## Sublimation drying time of a deep round hole

**Problem.** A round hole in silicon dioxide, of radius $r$ = 50 nm and depth $H$ = 5 µm, is filled to its mouth with a frozen solid modelled on tert-butanol. The solid sublimes into vacuum at $T$ = 260 K. Its molecular mass is $m$ = 74.12 amu. The model assumes a density $\rho$ = 800 kg/m³, a saturation vapour pressure $P_v$ = 200 Pa and a collision diameter $d$ = 0.6 nm. Find

1. the time $t_H$ that empties the hole;
2. the depth $z_{1/2}$ of the solid's surface at half that time.

**Premises.** The temperature is constant, the vapour is ideal, and the surface of the solid stays flat. The sublimation and condensation coefficients are 1. The walls scatter molecules diffusely and retain none. Flow is free-molecular and steady at each position of the surface. With the surface at depth $z$ below the mouth, an emitted molecule escapes with probability

$$W(z)=\frac{1}{1+3z/(8r)} .$$

**Result.** With molar mass $M=N_A m$ and gas constant $R=N_A k$,

$$t_H=\frac{\rho}{P_v}\sqrt{\frac{2\pi RT}{M}}\left[H+\frac{3H^2}{16r}\right].$$

The answers are $t_H$ = 169 ms and $z_{1/2}$ = 3.50 µm.

### Solution

**Emission.** In equilibrium, the solid emits as many molecules as it receives from saturated vapour of number density $P_v/(kT)$. The Maxwell distribution gives this flux as

$$J=\frac{P_v}{kT}\int_0^\infty v\sqrt{\frac{m}{2\pi kT}}\,e^{-mv^2/(2kT)}\,dv=\frac{P_v}{\sqrt{2\pi mkT}} .$$

The solid emits the same flux into vacuum, since its temperature is unchanged.

**Recession.** Molecules that do not escape return to the solid and condense, so the net loss per area is $JW$. Mass balance gives

$$\rho\frac{dz}{dt}=mJW(z),\qquad \frac{dz}{dt}=\frac{v_0}{1+3z/(8r)},\qquad v_0=\frac{mJ}{\rho}=\frac{P_v}{\rho}\sqrt{\frac{M}{2\pi RT}} .$$

Separating variables, with $z=0$ at $t=0$,

$$v_0t=\int_0^z\left(1+\frac{3z'}{8r}\right)dz'=z+\frac{3z^2}{16r}.$$

Setting $z=H$ proves the result.

**Emptying time.** The molar mass is $M$ = 74.12 g/mol, so $\sqrt{2\pi RT/M}$ = 428 m/s and $v_0$ = 584 µm/s. The bracket is

$H+3H^2/(16r)$ = 5 µm + 93.75 µm = 98.75 µm.

Dividing it by $v_0$ gives $t_H$ = 169 ms. A flat layer of thickness $H$, for which $W=1$, would take $H/v_0$ = 8.56 ms. The hole therefore lengthens the time by the factor $1+3H/(16r)$ = 19.8.

How does the emptying time grow with the depth of the hole? The plot shows $t_H$ and the contributions of its two terms against $H$, with $r$ = 50 nm, $T$ = 260 K, $\rho$ = 800 kg/m³ and $P_v$ = 200 Pa held fixed. The terms are equal at $H=16r/3$ = 0.267 µm: much shallower holes empty almost like a flat layer, while in much deeper ones the time grows nearly as $H^2$.

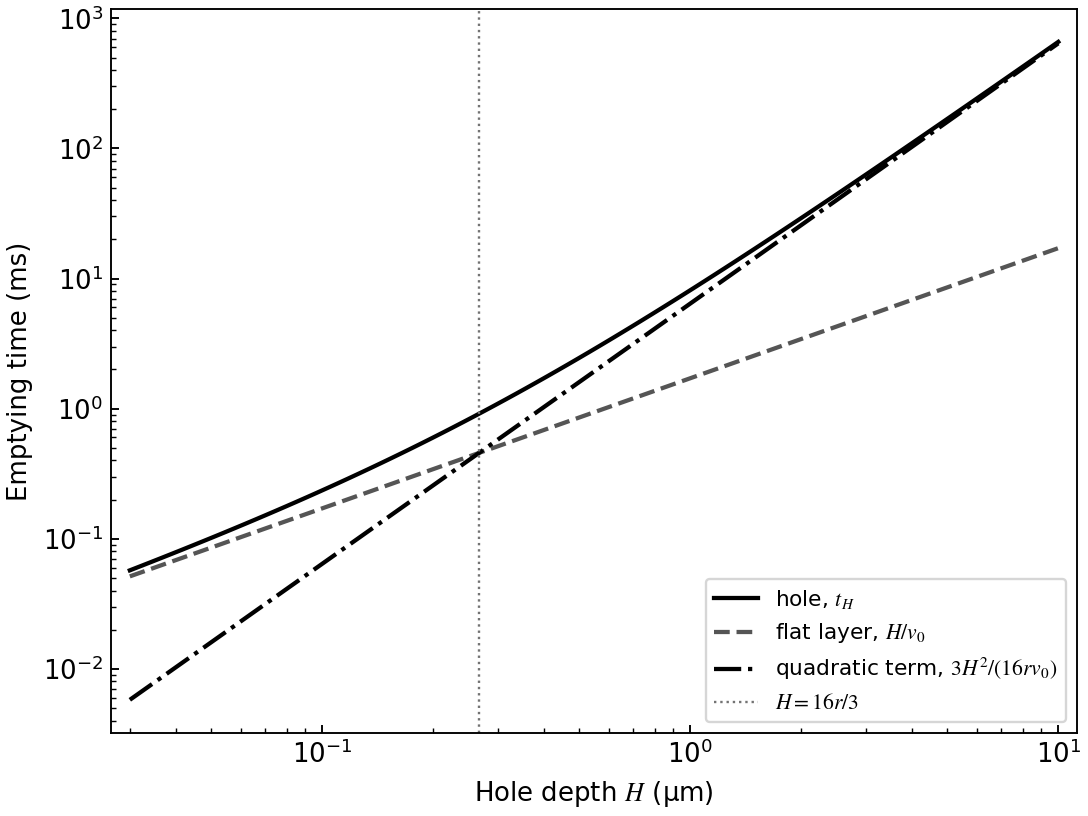

**Half time.** The positive root of the quadratic in $z$ is

$$z(t)=\frac{8r}{3}\left[\sqrt{1+\frac{3v_0t}{4r}}-1\right].$$

At $t_H/2$ = 84.5 ms it gives $z_{1/2}$ = 3.50 µm. The remaining 1.50 µm takes the second half of the time.

**Check of the flow premise.** For hard spheres in saturated vapour, the mean free path is

$$\lambda=\frac{kT}{\sqrt2\,\pi d^2P_v},$$

which equals 11.2 µm here. This exceeds both the diameter and the depth of the hole, consistent with the free-molecular premise.